\paragraph{What is held fixed.}
A planar boundary of width $\delta$ and diffusivity $D_b$ meets the surface $y=0$ of an initially solute-free half-space at right angles. The grains have diffusivity $D\ll D_b$ and concentration $c$, held at $c_0$ on the surface. The boundary holds $sc$ uniformly across its width, $s$ being the segregation factor. All coefficients are constant. With $w=s\delta$, $P=wD_b$ and $x$ the distance from either wall,
\begin{equation}
c_t=D(c_{xx}+c_{yy}),\qquad wc_t=Pc_{yy}+2Dc_x\quad(x=0).
\end{equation}
$M$ is the uptake per unit length of trace beyond the ordinary $2c_0\sqrt{Dt/\pi}$ per unit grain surface.

\paragraph{Two parameters remain.}
Scale time by the anneal duration $t$, $x$ by $\ell=\sqrt{Dt}$ and $y$ by $L=\sqrt{P\ell/2D}$:
\begin{equation}
c_\tau=c_{XX}+\beta^{-1}c_{YY},\qquad ac_\tau=c_{YY}+c_X\quad(X=0),
\end{equation}
\begin{equation}
a=\frac{w}{2\ell},\qquad \beta=\frac{L^2}{\ell^2}=\frac{P}{2D\ell}.
\end{equation}
Hence $M=c_0\ell L\,f(a,\beta)$. The B regime is $a\ll1\ll\beta$.

\paragraph{Why three quarters.}
For $\beta\to\infty$, Laplace transformation (hat, variable $p$, $\kappa=\sqrt{p/D}$) gives $\hat c=(c_0/p)e^{-\kappa x-qy}$ with $Pq^2=wp+2D\kappa$. The time-integrated flux into the boundary is
\begin{equation}\label{eq:root}
\hat M=\frac{Pqc_0}{p^2}=\frac{c_0}{p^2}\sqrt{P\left(wp+2\sqrt{Dp}\right)}.
\end{equation}
Since $p^{-\nu}$ inverts to $t^{\nu-1}/\Gamma(\nu)$, the limit $a\to0$ yields
\begin{equation}
M_B=\frac{c_0(2s\delta D_b)^{1/2}D^{1/4}t^{3/4}}{\Gamma(7/4)}=\frac{2c_0\ell L}{\Gamma(7/4)}:
\end{equation}
a width growing as $t^{1/2}$ times a depth growing as $t^{1/4}$.

\paragraph{Storage in the boundary.}
Expanding the root in \eqref{eq:root} about either term and inverting gives
\begin{align}
M&\simeq M_B\left[1+\frac{\Gamma(7/4)}{2\Gamma(5/4)}\,a\right], && a\ll1,\\
M&\simeq M_C\left[1+\frac{\sqrt\pi}{4a}\right], && a\gg1,
\end{align}
where $M_C=2c_0w\sqrt{D_bt/\pi}$ is the uptake of a boundary without leakage.

\paragraph{Competition from the grain surface.}
Now let $w\to0$ at fixed $P$, keeping $\beta$ finite. Write $\hat c=(c_0/p)e^{-\kappa y}+u$. The transform $U=\int_0^\infty u\sin ky\,dy$ decays as $e^{-x\sqrt{k^2+\kappa^2}}$, and the wall condition fixes
\begin{equation}
U|_{x=0}=\frac{c_0Pk/D}{(k^2+\kappa^2)\left(Pk^2+2D\sqrt{k^2+\kappa^2}\right)}.
\end{equation}
Integrate over both grains, using $\int_0^\infty u\,dy=(2/\pi)\int_0^\infty U\,dk/k$, $k=\kappa z$ and $b=P\kappa/2D$:
\begin{equation}
\hat M=\frac{4c_0D}{\pi p^2}\,bJ,\qquad
J=\int_0^\infty\frac{dz}{(1+z^2)^{3/2}\left(bz^2+\sqrt{1+z^2}\right)}.
\end{equation}
For large $b$, the range $z\sim b^{-1/2}$ contributes $\pi/(2\sqrt b)$, and the remainder
\begin{equation}
\frac1b\int_0^\infty\frac{(1+z^2)^{-3/2}-1}{z^2}\,dz=-\frac2b.
\end{equation}
For small $b$, expanding the integrand gives $J\simeq\pi/4-b/3$. Inversion yields
\begin{align}
M&\simeq M_B\left[1-\frac{4\Gamma(7/4)}{\pi\sqrt\beta}\right], && \beta\gg1,\\
M&\simeq M_{\mathrm{late}}\left[1-\frac{2\beta}{3\sqrt\pi}\right], && \beta\ll1,
\end{align}
with $M_{\mathrm{late}}=c_0P\sqrt{t/\pi D}$. Adding $M_B$ to the ordinary uptake thus overcounts by $(8/\pi)c_0Dt$ to leading order.

\paragraph{Where the exponent changes.}
$M_B$ crosses $M_C$ at $a=\pi/[4\Gamma(7/4)^2]$ and $M_{\mathrm{late}}$ at $\beta=\pi/\Gamma(7/4)^2$, that is, at
\begin{equation}
t_1=\frac{4\Gamma(7/4)^4w^2}{\pi^2D},\qquad t_2=\left(\frac{D_b}{4D}\right)^2t_1.
\end{equation}
The three-quarter power lies between two square-root laws. Segregation shifts both crossovers as $s^2$ and leaves their ratio unchanged.

\paragraph{Copper in a coarse-grained nickel barrier.}
Take a model with the assumed values $D=0.1$~nm$^2$/s, $D_b=10000$~nm$^2$/s, $\delta=0.5$~nm, $s=2$, $c_0=1$~nm$^{-3}$, thickness $H=10$~$\mu$m and parallel boundaries spaced by $d=10$~$\mu$m. The following numbers are the model's.

After $10000$~s, $\ell=31.6$~nm, $L=1.26$~$\mu$m, $a=0.0158$ and $\beta=1580$. Then $M_B=8.65 \times 10^{4}$ atoms per nanometre of trace. Storage adds $0.80$\%, and surface competition removes $2.9$\%. The ratio of $M_B$ to the ordinary uptake over one spacing is $\sqrt\pi L/[\Gamma(7/4)d]=0.24$.

The crossovers are $t_1=2.9$~s and $t_2=1.8 \times 10^{9}$~s. Treating each boundary as isolated in a half-space presupposes $2\ell\ll d$ and $L\ll H$. These lengths become equal at $d^2/4D=2.5 \times 10^{8}$~s and $4DH^4/P^2=4.0 \times 10^{7}$~s, respectively. Both times precede $t_2$, so the barrier's geometry closes the B window first.

How closely does the three-quarter law hold between the two crossovers? The plot shows the two leading corrections to $M_B$ against anneal time for an isolated boundary with the barrier's $D$, $D_b$, $\delta$ and $s$: the storage gain falls as $t^{-1/2}$, the loss to surface competition grows as $t^{1/4}$, and they cancel near $1800$~s, where each is $1.9$\%. Near $t_1$ and $t_2$ the corrections are too large for first order to be more than a guide, and the loss term has already reached $23$\% when $L=H$.

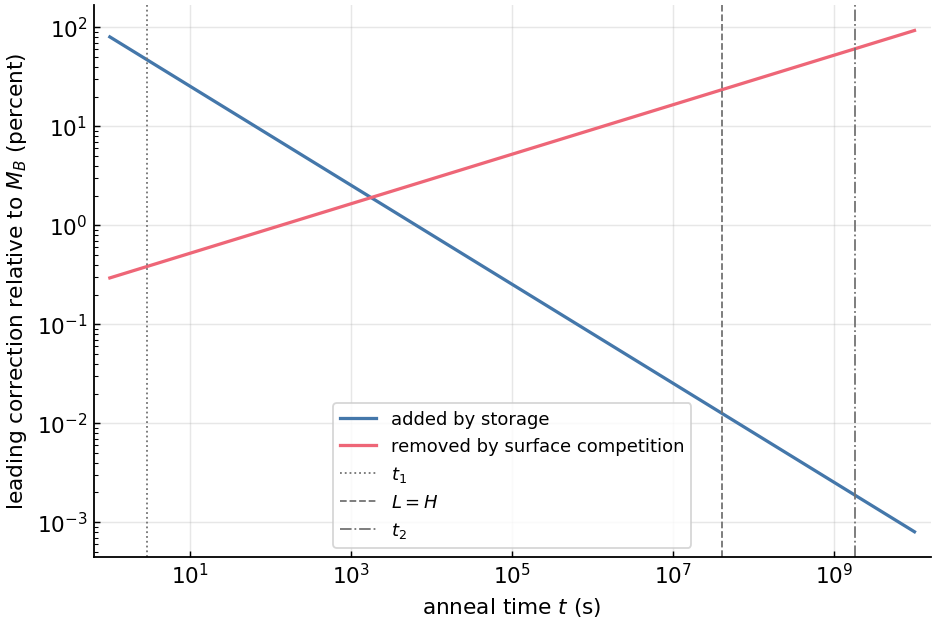

